\section{The zero-temperature assumption in the quantum point contact current}

A Cu filament in SiO$_2$ in its low-resistance state is modelled as $N$ identical, spin-degenerate channels in parallel, in series with a resistance $R$. Energies $E$ are measured from the equilibrium Fermi level, and $e>0$. In each channel the constriction forms an inverted parabolic barrier of height $\Phi>0$ and width $t_B$ at $E=0$, with electron mass $m$. Its transmission is
\begin{equation}
\mathcal T(E)=\frac{1}{1+e^{-a(E-\Phi)}},\qquad a=\frac{\pi^2 t_B}{h}\sqrt{\frac{2m}{\Phi}} .
\end{equation}
A voltage $V_c\ge 0$ across the constriction sets the reservoir levels to $\mu_L=b\,eV_c$ and $\mu_R=-(1-b)\,eV_c$, with $0\le b\le 1$, and leaves the barrier unchanged.

\subsection*{Where the assumption enters}

With $f(x)=1/(1+e^{x/k_BT})$, the Landauer current is
\begin{equation}
I_c(V_c,T)=\frac{2e}{h}N\int_{-\infty}^{\infty}\mathcal T(E)\,[f(E-\mu_L)-f(E-\mu_R)]\,dE .
\end{equation}
Setting $T=0$ turns the Fermi functions into steps and cuts the integral off at $\mu_R$ and $\mu_L$:
\begin{equation}
I_c^{(0)}=\frac{2e}{h}N\left\{eV_c+\frac1a\ln\frac{1+e^{a(\Phi-b\,eV_c)}}{1+e^{a[\Phi+(1-b)eV_c]}}\right\}.
\end{equation}

\subsection*{The first correction}

Let $K(\mu)=\int_{-\infty}^{\mu}\mathcal T\,dE$. Integration by parts gives
\begin{equation}
\int_{-\infty}^{\infty}\mathcal T(E) f(E-\mu)\,dE=\int_{-\infty}^{\infty} K(E)\,[-f'(E-\mu)]\,dE .
\end{equation}
The weight $-f'$ is even about $\mu$, has unit area and has variance $\pi^2(k_BT)^2/3$. Expanding $K$ about $\mu$ to second order, with $K''=\mathcal T'=a\mathcal T(1-\mathcal T)$, yields to leading order in $ak_BT$
\begin{equation}
\delta I_c=\frac{2e}{h}N\,\frac{\pi^2}{6}(k_BT)^2a\,\bigl[\mathcal T_L(1-\mathcal T_L)-\mathcal T_R(1-\mathcal T_R)\bigr],
\end{equation}
where $\mathcal T_{L,R}=\mathcal T(\mu_{L,R})$. For $V_c\to0$ the zero-temperature conductance is $G=NG_0\mathcal T_0$, with $G_0=2e^2/h$ and $\mathcal T_0=1/(1+e^{a\Phi})$, and
\begin{equation}
\frac{\delta G}{G}=\frac{\pi^2}{6}(ak_BT)^2(1-\mathcal T_0)(1-2\mathcal T_0).
\end{equation}
This is positive, because $\Phi>0$ makes $\mathcal T_0<1/2$.

The applied voltage $V=V_c+RI$ is held fixed, and $R$ is taken as independent of temperature. A current change $\delta I$ then lowers $V_c$ by $R\,\delta I$, so to first order $\delta I=\delta I_c-g_0R\,\delta I$, or
\begin{equation}
\delta I=\frac{\delta I_c}{1+Rg_0},\qquad g_0=\frac{dI_c^{(0)}}{dV_c}=NG_0\,[b\mathcal T_L+(1-b)\mathcal T_R].
\end{equation}
Since $g_0>0$, $|\delta I|\le|\delta I_c|$ at the same $V_c$.

\subsection*{Size in the filament}

The assumed model parameters are $N=20$, $\Phi=0.2$ eV, $t_B=0.5$ nm, $b=0.5$, $R=1000$ $\Omega$ and $m$ equal to the free-electron mass. They give $a=9.00$ eV$^{-1}$. At $T=300$ K the expansion parameter is $ak_BT=0.233$, and the low-bias conductance rises by 5.5\%.

At $V=0.2$ V, solving $V=V_c+RI_c^{(0)}(V_c)$ gives $V_c=0.162$ V and a zero-temperature current of 37.6 $\mu$A. At this $V_c$ the correction formula gives $\delta I_c=1.87$ $\mu$A, while numerical integration of the Landauer current gives 1.80 $\mu$A. With $Rg_0=0.255$, the current through the whole device rises by $\delta I=1.49$ $\mu$A, which is 4.0\% of its zero-temperature value.

The correction formula for $\delta I_c$ is compared with numerical integration of the Landauer current as a function of $T$, with $V_c$ held at 0.162 V and the model parameters as above. The two nearly coincide at the low-temperature end, and the formula increasingly overestimates the rise in current as $T$ increases.

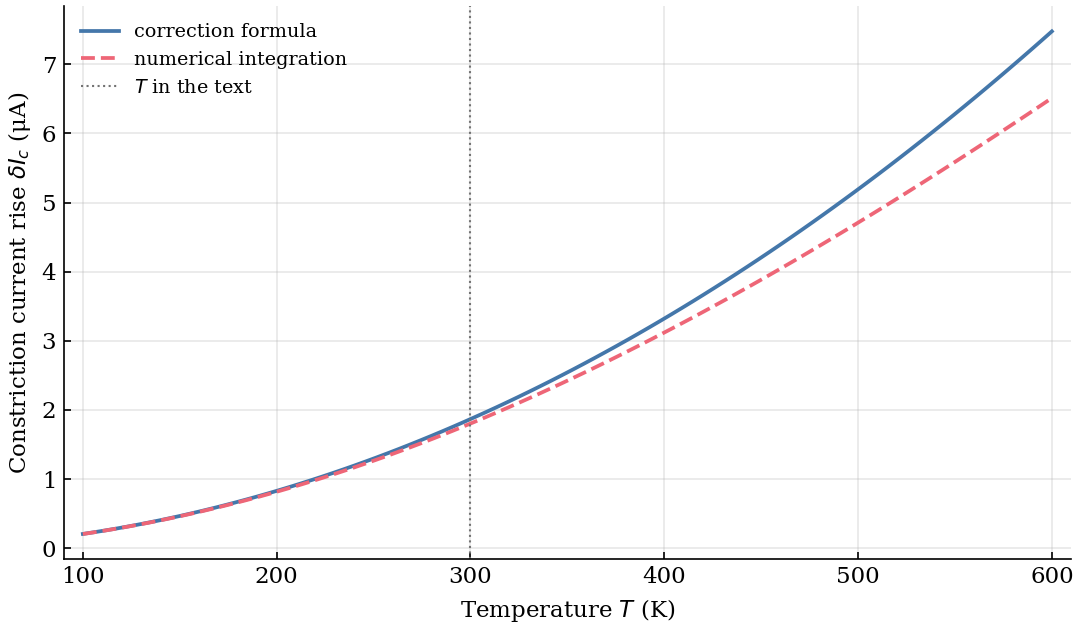

